# The local MP2 Lagrangian and the z-vector localisation equations

## 1. Premises and conventions

**P1. Reference.** The state is a closed shell with real orbitals. The Fock operator $\hat f$ depends smoothly on a parameter $\lambda$, such as a nuclear coordinate. Its $n$ lowest eigenfunctions span the occupied space, and a gap separates them from the virtual levels. Indices $i,j,k,l,m$ label orthonormal occupied orbitals $\phi_i$, all correlated, and $f_{ij}=\langle\phi_i|\hat f|\phi_j\rangle$.

**P2. Virtual functions.** Functions $\chi_a$, for example projected atomic orbitals, span the virtual space. They are smooth in $\lambda$ and independent of the choice of orbitals within the occupied space. Define

$$S_{ab}=\langle\chi_a|\chi_b\rangle,\qquad F_{ab}=\langle\chi_a|\hat f|\chi_b\rangle,\qquad K^{ij}_{ab}=(ia|jb),$$

with two-electron integrals in charge-density notation, so that $K^{ji}=(K^{ij})^{\mathsf T}$.

**P3. Domains.** Each pair has a set $[ij]=[ji]$ of linearly independent virtual functions. The amplitudes obey $T^{ji}=(T^{ij})^{\mathsf T}$, and $T^{ij}_{ab}=0$ unless both $a$ and $b$ lie in $[ij]$. The index sets stay fixed when $\lambda$ or the orbitals change. A domain is *complete* if it spans the virtual space.

**P4. Localisation.** The orbitals lie at a local maximum of the Pipek–Mezey function

$$P=\sum_I\sum_i\left(Q^I_{ii}\right)^2,\qquad Q^I_{ij}=\tfrac12\sum_{\mu\in I}\left[C_{\mu i}(sC)_{\mu j}+C_{\mu j}(sC)_{\mu i}\right].\tag{1}$$

Here $I$ labels atoms, $C$ holds the orbital coefficients, and $s$ is the overlap matrix of the atom-centred basis. Each population matrix $Q^I$ is symmetric.

**Notation.** For matrices in the virtual indices, $\langle X,Y\rangle=\sum_{ab}X_{ab}Y_{ab}$ and $\tilde X=2X-X^{\mathsf T}$.

**Rotations.** Occupied orbitals transform as $\phi_i\to\sum_k\phi_kU_{ki}$, with $U=e^{\kappa}$ and $\kappa^{\mathsf T}=-\kappa$. The $n(n-1)/2$ elements $\kappa_{kl}$ with $k>l$ form the vector $\boldsymbol\kappa$. Any quantity linear in each of two occupied orbitals ($f_{ij}$, $Q^I_{ij}$, $K^{ij}$) changes to first order by

$$\delta X_{ij}=\sum_k\left(\kappa_{ki}X_{kj}+\kappa_{kj}X_{ik}\right).\tag{2}$$

By P2, $S$ and $F$ do not change.

## 2. The local MP2 energy

Define the residual and the Hylleraas functional:

$$R^{ij}=K^{ij}+FT^{ij}S+ST^{ij}F-\sum_kS\left(f_{ik}T^{kj}+f_{kj}T^{ik}\right)S,\tag{3}$$

$$E_2=\sum_{ij}\langle\tilde T^{ij},K^{ij}+R^{ij}\rangle.\tag{4}$$

Sums run over all ordered pairs. Write (3) as $R=K+\mathcal MT$. Since $F$, $S$ and $f$ are symmetric, the linear map $\mathcal M$ is symmetric in the scalar product $\sum_{ij}\langle\cdot,\cdot\rangle$. It commutes with transposition of the virtual indices, hence with the tilde, which is itself a symmetric map. A variation of the amplitudes therefore gives

$$\delta E_2=2\sum_{ij}\langle\delta\tilde T^{ij},R^{ij}\rangle .$$

The tilde is invertible within each domain, because $3T=2\tilde T+\tilde T^{\mathsf T}$. So $\delta\tilde T$ runs over all arrays allowed by P3. As $R^{ji}=(R^{ij})^{\mathsf T}$, stationarity means

$$R^{ij}_{ab}=0\qquad\text{for }a,b\in[ij].\tag{5}$$

Elements of $R^{ij}$ outside the domain are left unconstrained.

In canonical orbitals with energies $\varepsilon$, $\mathcal M$ is diagonal with elements $\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j$, which are positive by P1. It is thus positive definite on the subspace allowed by P3, and (5) has a unique, smooth solution. There $\langle\tilde T^{ij},R^{ij}\rangle=0$, and the local MP2 correlation energy is

$$E=\sum_{ij}\langle\tilde T^{ij},K^{ij}\rangle .$$

## 3. Response of the functional to occupied rotations

Separate the part of (4) that contains $f$. Its two terms are equal: transpose both matrices in the second and exchange the labels $i$ and $j$. Then

$$E_2=2\sum_{ij}\langle\tilde T^{ij},K^{ij}\rangle+\sum_{ij}\langle\tilde T^{ij},FT^{ij}S+ST^{ij}F\rangle-\sum_{ik}f_{ik}D_{ik},$$

$$D_{ik}=2\sum_j\langle\tilde T^{ij},ST^{kj}S\rangle=D_{ki}.$$

Apply (2) at fixed amplitudes.

- In the first sum, the two terms of (2) contribute equally, by the same relabelling. The change is $4\sum_{kl}\kappa_{kl}\sum_j\langle\tilde T^{lj},K^{kj}\rangle$.
- The second sum contains no occupied orbital and does not change.
- In the third sum, $f$ and $D$ are symmetric. The change is $-2\sum_{kl}\kappa_{kl}(fD)_{kl}$.

Hence $\delta E_2=\sum_{kl}A_{kl}\kappa_{kl}$, with

$$A_{kl}=4\sum_j\langle\tilde T^{lj},K^{kj}\rangle-2(fD)_{kl}.\tag{6}$$

Since $\kappa_{lk}=-\kappa_{kl}$, the derivative with respect to an independent parameter is

$$g_{kl}\equiv\frac{\partial E_2}{\partial\kappa_{kl}}=A_{kl}-A_{lk},\qquad k>l.\tag{7}$$

When (5) holds, a change of the amplitudes does not affect $E_2$ to first order. Then $\mathbf g$ is also the derivative of $E$ itself with respect to the rotations.

**Residual form.** Contract (3) for the pair $kj$ with $\tilde T^{lj}$. The term in $K$ and the first term in $f$ combine to give (6):

$$4\sum_j\langle\tilde T^{lj},R^{kj}\rangle=A_{kl}+4\sum_j\langle\tilde T^{lj},FT^{kj}S+ST^{kj}F\rangle-4\sum_{jm}f_{mj}\langle\tilde T^{lj},ST^{km}S\rangle .$$

The first sum on the right is symmetric in $k$ and $l$. So is the second, after exchanging $j$ and $m$. Both cancel in (7), which leaves

$$g_{kl}=4\sum_j\left[\langle\tilde T^{lj},R^{kj}\rangle-\langle\tilde T^{kj},R^{lj}\rangle\right].\tag{8}$$

By (5) and P3, $g_{kl}$ is built from the residual of one pair outside its own domain, contracted with the amplitudes of another pair.

## 4. Localisation conditions and their Hessian

From (2), $\delta Q^I_{ii}=2\sum_k\kappa_{ki}Q^I_{ki}$. Insert this in (1) and combine the terms in $\kappa_{kl}$ and $\kappa_{lk}$:

$$\delta P=4\sum_I\sum_{kl}\kappa_{kl}Q^I_{ll}Q^I_{kl}=-4\sum_{k>l}\kappa_{kl}\,r_{kl}.$$

P4 therefore imposes one condition for each rotation parameter:

$$r_{ij}\equiv\sum_I\left(Q^I_{ii}-Q^I_{jj}\right)Q^I_{ij}=0,\qquad i>j.\tag{9}$$

For any change of the populations, the product rule gives

$$\delta r_{ij}=\sum_I\left[\left(\delta Q^I_{ii}-\delta Q^I_{jj}\right)Q^I_{ij}+\left(Q^I_{ii}-Q^I_{jj}\right)\delta Q^I_{ij}\right].\tag{10}$$

Define $B_{ij,kl}=\partial r_{ij}/\partial\kappa_{kl}$ at $\boldsymbol\kappa=0$. By (2), the coefficient of $\kappa_{kl}$ in $\delta Q^I_{ij}$ is $\delta_{il}Q^I_{kj}+\delta_{jl}Q^I_{ik}$. Subtracting the coefficient of $\kappa_{lk}$ gives

$$B_{ij,kl}=(1-\tau_{kl})\sum_I\left[2\left(\delta_{il}Q^I_{ik}-\delta_{jl}Q^I_{jk}\right)Q^I_{ij}+\left(Q^I_{ii}-Q^I_{jj}\right)\left(\delta_{il}Q^I_{kj}+\delta_{jl}Q^I_{ik}\right)\right],\tag{11}$$

where $\tau_{kl}$ exchanges $k$ and $l$. The diagonal elements are

$$B_{ij,ij}=\sum_I\left[\left(Q^I_{ii}-Q^I_{jj}\right)^2-4\left(Q^I_{ij}\right)^2\right].$$

**Relation to the Hessian of $P$.** At finite $\boldsymbol\kappa$, an increment $\delta\boldsymbol\kappa$ is a further small rotation of the already rotated orbitals. Its parameters are $J(\boldsymbol\kappa)\,\delta\boldsymbol\kappa$, with a smooth matrix $J$ and $J(0)=1$. Hence $\nabla_{\kappa}P=-4J^{\mathsf T}\mathbf r$. Differentiate again at $\boldsymbol\kappa=0$. The derivative of $J$ multiplies $\mathbf r=0$ and drops out:

$$\frac{\partial^2P}{\partial\kappa_{ij}\,\partial\kappa_{kl}}=-4B_{ij,kl}.$$

At the maximum, the localisation Hessian $B$ is therefore symmetric and positive semidefinite.

## 5. The Lagrangian and the z-vector equations

Choose a *frame*: an orthonormal basis of the occupied space, smooth in $\lambda$ and equal to the localised orbitals at $\lambda_0$. The localised orbitals at $\lambda$ are the frame rotated by $e^{\kappa(\lambda)}$, with $\kappa(\lambda_0)=0$.

Let $\partial_\lambda$ denote the derivative at fixed $T$ and $\boldsymbol\kappa$. It includes the change of the integrals, of the $\chi_a$, and of the occupied space, that is, the Hartree–Fock response.

Suppose first that $B$ is invertible. By the implicit function theorem, (9) then defines a smooth $\boldsymbol\kappa(\lambda)$. Write $\boldsymbol\kappa'=d\boldsymbol\kappa/d\lambda$. The chain rule, applied to $E$ and to $\mathbf r=0$, gives

$$\frac{dE}{d\lambda}=\partial_\lambda E_2+\mathbf g^{\mathsf T}\boldsymbol\kappa',\qquad B\boldsymbol\kappa'=-\partial_\lambda\mathbf r.\tag{12}$$

The amplitude response is absent because of (5). The rotation response remains, because the orbitals make $P$ stationary, which does not imply $\mathbf g=0$.

To eliminate $\boldsymbol\kappa'$, attach one multiplier to each condition (9):

$$\boxed{\;\mathcal L(T,\boldsymbol\kappa,\mathbf z;\lambda)=E_2+\sum_{i>j}z_{ij}\,r_{ij}\;}\tag{13}$$

Require stationarity in each set of variables.

1. Variation of $\mathbf z$ returns the localisation conditions (9).
2. Variation of $T$ returns the amplitude equations (5), since $\mathbf r$ contains no amplitudes.
3. Variation of $\kappa_{kl}$ gives $g_{kl}+\sum_{i>j}z_{ij}B_{ij,kl}=0$, by (7) and the definition of $B$.

The third set comprises the **z-vector localisation equations**:

$$\boxed{\;\left(B^{\mathsf T}\mathbf z\right)_{kl}=-\left(A_{kl}-A_{lk}\right),\qquad k>l\;}\tag{14}$$

Along the solution of (5) and (9), $\mathbf r=0$ and so $\mathcal L=E$. In the total derivative of $\mathcal L$, each response multiplies a vanishing partial derivative. What remains is

$$\boxed{\;\frac{dE}{d\lambda}=\partial_\lambda E_2+\mathbf z^{\mathsf T}\partial_\lambda\mathbf r\;}\tag{15}$$

The vector $\partial_\lambda\mathbf r$ follows from (10) with $\delta Q^I$ replaced by $\partial_\lambda Q^I$. Equation (15) agrees with (12), since

$$\mathbf g^{\mathsf T}\boldsymbol\kappa'=-\mathbf z^{\mathsf T}B\boldsymbol\kappa'=\mathbf z^{\mathsf T}\partial_\lambda\mathbf r .$$

Two consequences follow.

- Equation (14) contains no derivative with respect to $\lambda$. One solution serves every perturbation, whereas (12) needs one solution for each.
- The sum (15) is independent of the frame. Rotating the frame by $e^{(\lambda-\lambda_0)\omega}$, with $\omega$ antisymmetric, adds $\mathbf g^{\mathsf T}\boldsymbol\omega$ to the first term and $\mathbf z^{\mathsf T}B\boldsymbol\omega=-\mathbf g^{\mathsf T}\boldsymbol\omega$ to the second.

## 6. When the right-hand side vanishes

**Complete domains.** By (3), $R^{ij}_{ab}$ is linear in $\chi_a$ and in $\chi_b$. If it vanishes on a set that spans the virtual space, it vanishes for all $a$ and $b$. With all domains complete, (8) gives $\mathbf g=0$, so $A$ is symmetric. For invertible $B$, (14) then gives $\mathbf z=0$. The argument holds at every orientation of the orbitals, so $E$ is invariant under rotations and equals the canonical MP2 energy.

**Equal domains.** Suppose $[kj]=[lj]$ for all $j$. Then $\tilde T^{lj}$ is confined to the block on which $R^{kj}$ vanishes, and likewise with $k$ and $l$ exchanged. Every term of (8) is zero:

$$[kj]=[lj]\ \text{ for all }j\quad\Longrightarrow\quad g_{kl}=0.\tag{16}$$

If pair domains are unions of orbital domains, $[ij]=[i]\cup[j]$, the condition $[k]=[l]$ suffices.

## 7. The zero mode of a degenerate π pair

Let $B$ be singular. Because $B$ is symmetric, its range is the orthogonal complement of its null space. Equation (14) is therefore solvable if and only if $\mathbf v^{\mathsf T}\mathbf g=0$ for every null vector $\mathbf v$. In that case $\mathbf z$ is fixed up to a null vector.

Take a linear molecule whose basis and occupied space are invariant under rotations about the axis and reflections in planes containing it. Let the localised orbitals be σ orbitals and one π pair, $\phi_x$ and $\phi_y$. Each atom lies on the axis, so each $Q^I$ has the same symmetry:

$$Q^I_{xx}=Q^I_{yy},\qquad Q^I_{xy}=Q^I_{\sigma x}=Q^I_{\sigma y}=0.$$

The π block of each $Q^I$ is a multiple of the unit matrix. A rotation of $\phi_x$ into $\phi_y$ through any angle leaves all populations unchanged, and with them $P$ and $\mathbf r$. The column $yx$ of $B$ is zero, and by symmetry so is the row. Assume that this is the sole null direction.

**Solvability.** The $yx$ component of (14) reads $0=-g_{yx}$. If $g_{yx}\neq0$, the energy depends on an angle that (9) leaves free, and no multiplier exists. Union domains with $[x]=[y]$ give $g_{yx}=0$ at every angle, by (16). Then $E$ is independent of the angle, and (14) is solvable.

**Uniqueness of the derivative.** The multiplier $z_{yx}$ is arbitrary. It enters (15) through $z_{yx}\,\partial_\lambda r_{yx}$. In (10), each term of $\partial_\lambda r_{yx}$ contains either $Q^I_{yx}$ or $Q^I_{yy}-Q^I_{xx}$, and both are zero. The derivative is thus independent of $z_{yx}$.

**Procedure.** Set $z_{yx}=0$, delete that row and column, and solve the remaining nonsingular system.

**Validity.** Let $\lambda$ preserve the axial symmetry, and use a frame of σ and π orbitals. The conditions (9) that involve a π orbital then hold identically. The implicit function theorem applies to the σ–σ conditions and supplies the smooth $\boldsymbol\kappa(\lambda)$ on which (15) rests.

## 8. Illustration: a valence model of acetylene

All parameters below are assumed, and the results are those of the model.

**Basis.** Number the atoms of H–C–C–H as $I=1,\dots,4$. Each hydrogen carries one function. Each carbon carries two σ hybrids, one directed at each neighbour, and the functions $p_x$ and $p_y$. The ten functions are orthonormal.

**Fock matrix.** The diagonal elements are zero on carbon and $\lambda$ on hydrogen, with $\lambda_0$ = 3 eV. The nonzero off-diagonal elements are:

- −8 eV between the two functions of a C–H bond;
- −10 eV between the two hybrids of the C–C bond;
- −3 eV between the two hybrids of one carbon;
- −5 eV between parallel $p$ functions.

**Two-electron integrals.** For $\mu$ on atom $I$ and $\rho$ on atom $I'$, take

$$(\mu\nu|\rho\eta)=\delta_{\mu\nu}\,\delta_{\rho\eta}\,\frac{\gamma}{1+|I-I'|},$$

with $\gamma$ = 12 eV.

**Orbitals and domains.** Five orbitals are occupied. Solving (9) gives the C–H bonds $\phi_1$ and $\phi_3$, the C–C σ bond $\phi_2$, and the pair $\phi_x,\phi_y$. Each σ orbital has positive coefficients on its own two bond functions.

For each of the five bonds, project the difference of its two basis functions onto the virtual space. Symmetric orthonormalisation of these gives the $\chi_a$. Pair domains are unions of $[i]=\{\chi_i\}$ for $i=1,2,3$ and $[x]=[y]=\{\chi_x,\chi_y\}$. Equations (5) then give $E$ = −6.481 eV.

**Hessian.** The $10\times10$ matrix (11) has one zero eigenvalue, which belongs to the $yx$ rotation. The other nine are positive and range from 1.87 × 10⁻⁴ to 1.04. The premises of Section 7 are met.

**Reduction by symmetry.** Reflections reverse the σ–π rotation parameters and preserve the domains, so the σ–π components of $\mathbf g$ and $\mathbf z$ vanish. Inversion exchanges $\phi_1$ and $\phi_3$ and preserves $\phi_2$. Hence $g_{31}=0$ and $g_{32}=-g_{21}$, and the same relations hold for $\mathbf z$ and $\partial_\lambda\mathbf r$. Equations (14) and (15) become

$$z_{21}=-\frac{A_{21}-A_{12}}{B_{21,21}-B_{32,21}},\qquad\frac{dE}{d\lambda}=\partial_\lambda E_2+2z_{21}\,\partial_\lambda r_{21}.$$

**Frame.** Project the localised orbitals of $\lambda_0$ onto the occupied space at $\lambda$ and orthonormalise them symmetrically. Derivatives with respect to $\lambda$ are taken as central differences with a step of 0.001 eV.

| Quantity | Value |
|---|---|
| $A_{21}$ | 0.1700 eV |
| $A_{12}$ | 0.5504 eV |
| $g_{21}=A_{21}-A_{12}$ | −0.3804 eV |
| $B_{21,21}-B_{32,21}$ | 0.3822 |
| $z_{21}$ | 0.9954 eV |
| $\partial_\lambda r_{21}$ | −0.007038 eV$^{-1}$ |
| $\partial_\lambda E_2$ | 0.048721 |
| $2z_{21}\,\partial_\lambda r_{21}$ | −0.01401 |
| $dE/d\lambda$ from (15) | 0.034710 |
| $dE/d\lambda$ by direct differencing | 0.034710 |

For the last row, the orbitals are localised again and (5) is solved again at both displaced values of $\lambda$. It agrees with the Lagrangian result, which uses the amplitudes and multipliers at $\lambda_0$ alone. In this frame, omitting the multiplier term would put the derivative in error by 40 per cent.

At the localised orbitals, where $P$ has its maximum, $E_2$ still has the slope $2g_{21}$ = −0.761 eV. The curves show the changes of both under the rotation $\kappa_{21}=-\kappa_{32}$, which preserves the inversion symmetry, with the amplitudes held at their values for $\lambda_0$ = 3 eV. A perturbation that shifts the maximum of $P$ therefore changes the energy to first order, and the multiplier term in (15) accounts for this change.

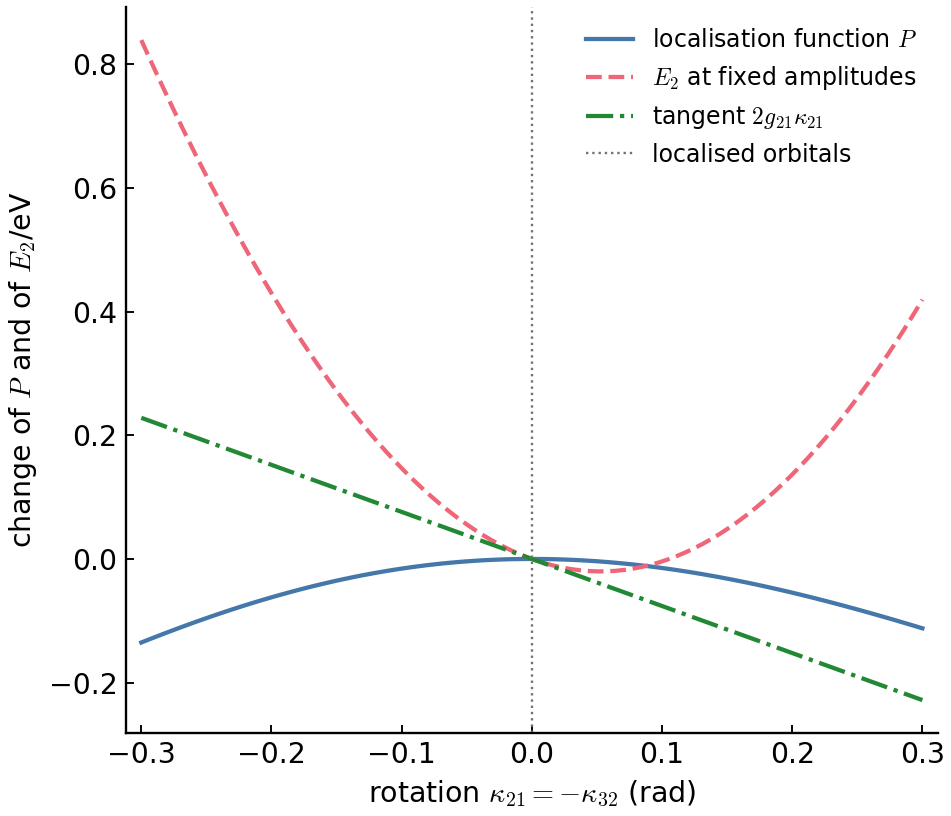

